Branched flux tubes in a type-I slab at small applied field

Problem

In place of a tin plate I take a laterally infinite model type-I slab, with an assumed critical field B_c = 30 mT and an assumed wall length δ = 0.2 μm. The length δ is defined by writing the energy per area of a normal–superconducting wall as e_c δ, where e_c = B_c²/(2μ₀). The thickness d is given by d/δ = 10000.

A field B_a is applied along the slab normal z, with h = B_a/B_c ≪ 1. The flux crosses the slab in trees of normal tubes that branch toward both faces. The geometric coefficients in the tree energy, equation (2), are assumed to be c₁ = 1, c₂ = 1 and c₃ = 1, so all numbers below are the model's.

I want (a) the domain energy per area for uniform branching and for isolated trees, (b) the crossover field, and (c) the favoured pattern of the two, with its sizes and energy, at B_a = 0.15 mT and 3 mT.

Solution

Energy of a pattern

I treat the walls as sharp and put b = B/B_c, with b = 0 in the superconducting phase. Relative to that phase, normal material costs e_c(1 + b²) per volume. I split this as

1 + b² = 2b_z + (b_z − 1)² + b⊥².

The mean of b_z over every horizontal plane is h, so the term 2b_z contributes the same for all patterns. For the same reason I can replace b² outside the slab by |b − hẑ|². The remaining domain energy per area is e_c ε, where the length ε satisfies, for a slab area S,

εS = δ × (wall area) + ∫normal [(b_z − 1)² + b⊥²] dV + ∫outside |b − hẑ|² dV.  (1)

Energy of a tree

I set b_z = 1 in all tubes. A trunk of cross-section a² at the midplane then carries flux B_c a². There are h/a² trees per area, at spacing p = a/√h. At each face a tree spreads into a crown of width L ≤ p. I assume δ ≪ a ≪ L ≪ d and write ~ for equality up to a geometric factor.

At each branching a tube splits into four of half its width. Generation k has 4^k tubes of width a/2^k, each moving sideways by about L/2^k over a height t_k. The field follows the tubes, so b⊥ ~ L/(2^k t_k). In (1) this generation costs

walls ~ δ a 2^k t_k,  transverse field ~ a²L²/(4^k t_k).

I choose t_k ∝ 2^(−3k/2), with the heights adding up to d/2. Both costs then fall as 2^(−k/2), and their sums are ~ δad and ~ a²L²/d.

I stop branching when the tube width reaches δ. The (a/δ)² tube ends each disturb an outside volume ~ δ³. Their cost, ~ a²δ, is a fraction ~ a/d of the wall term, and I drop it.

An isolated crown (L ≪ p) has a mean surface field f = a²/L² ≫ h. This field extends over an outside volume ~ L³ and costs ~ f²L³ = a⁴/L. Multiplying the three costs by h/a² gives

ε = h(X + Y + Z),  X = c₁δd/a,  Y = c₂L²/d,  Z = c₃a²/L.  (2)

(a) The two minima

In uniform branching the crowns tile the face: L = p and f = h. The mean surface field matches the applied field, so Z is absent and Y = c₂a²/(hd). The product X²Y is independent of a. The inequality of arithmetic and geometric means gives X + Y ≥ 3(X²Y/4)^(1/3), with equality at X = 2Y. Hence

a_u = [c₁hδd²/(2c₂)]^(1/3),
ε_u = 3(c₁²c₂/4)^(1/3) h^(2/3) δ^(2/3) d^(1/3).  (3)

For isolated trees a and L are both free, and X⁴YZ² = c₁⁴c₂c₃²δ⁴d³ depends on neither. The same inequality, applied to four terms X/4, one term Y and two terms Z/2, gives X + Y + Z ≥ 7T, where

T = (c₁⁴c₂c₃²/2¹⁰)^(1/7) δ^(4/7) d^(3/7).

Equality holds at X/4 = Y = Z/2 = T, so

a_i = c₁δd/(4T),  L_i = (Td/c₂)^(1/2),
ε_i = 7hT ∝ h δ^(4/7) d^(3/7).  (4)

The size of an isolated tree is independent of h: raising the field adds trees.

The squared slope of the finest tubes is ~ (L/d)²(a/δ) ~ Y/X, of order one at both minima. Tilting therefore changes the wall area by no more than a factor of order one.

(b) Crossover

The crowns in (4) have

f = a_i²/L_i² = (4c₁²c₂⁴/c₃⁶)^(1/7) (δ/d)^(2/7).

I define the crossover h* as the intersection of (3) and (4). Dividing them gives

ε_i/ε_u = (h/h*)^(1/3),  h* = 4(3/7)³ f.  (5)

Since L_i/p = (h/f)^(1/2) and h* < f, the crowns fit without overlap wherever (4) is the lower energy. Within these two families,

ε ~ min{h^(2/3) δ^(2/3) d^(1/3), h δ^(4/7) d^(3/7)},

with isolated trees favoured below h* ~ (δ/d)^(2/7). The coefficients affect the prefactors and leave the exponents unchanged.

The two energies cross once, at h*, with isolated trees lower at weaker fields and uniform branching lower at stronger ones. The plot shows e_c ε from (3) and (4) against B_a on logarithmic axes, for B_c = 30 mT, δ = 0.2 μm, d/δ = 10000 and the assumed coefficients. Beyond the mark at h = f the crowns of (4) would overlap, so the line for isolated trees is only a formal continuation there.

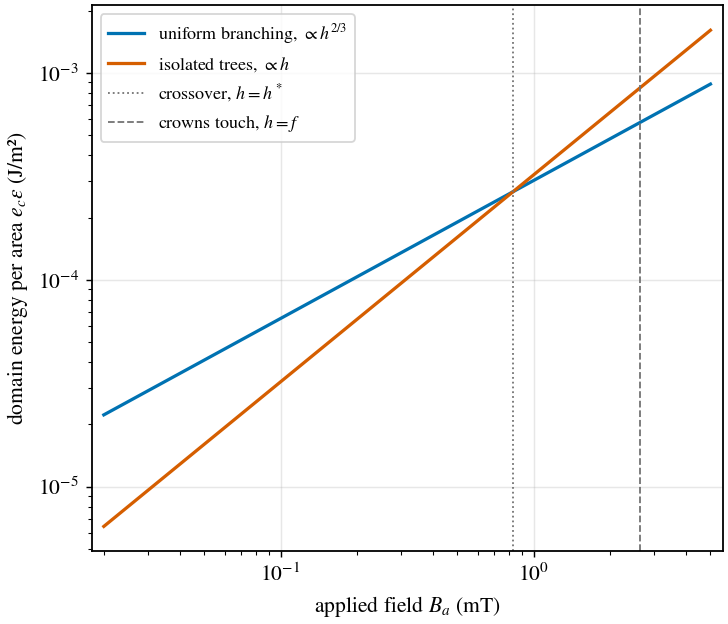

(c) Numbers

The data give d = 2 mm, e_c = 358 J/m³ and T = 3.85 μm. Then f = 0.0877 and h* = 0.0276, a crossover field of 0.829 mT.

At B_a = 0.15 mT, h = 0.0050 lies below h*. I find ε_i = 0.135 μm against ε_u = 0.238 μm, so isolated trees are favoured. Their trunks are 26.0 μm wide, their crowns 87.7 μm wide, and their spacing is 367 μm. The domain energy is

e_c ε_i = (358 J/m³)(1.35 × 10⁻⁷ m) = 4.82 × 10⁻⁵ J/m².

At B_a = 3 mT, h = 0.10 exceeds both h* and f. The crowns of (4) would overlap, and the branching is uniform. The trunks are 34.2 μm wide, with L = p = 108 μm. The domain energy is

e_c ε_u = (358 J/m³)(1.75 × 10⁻⁶ m) = 6.28 × 10⁻⁴ J/m².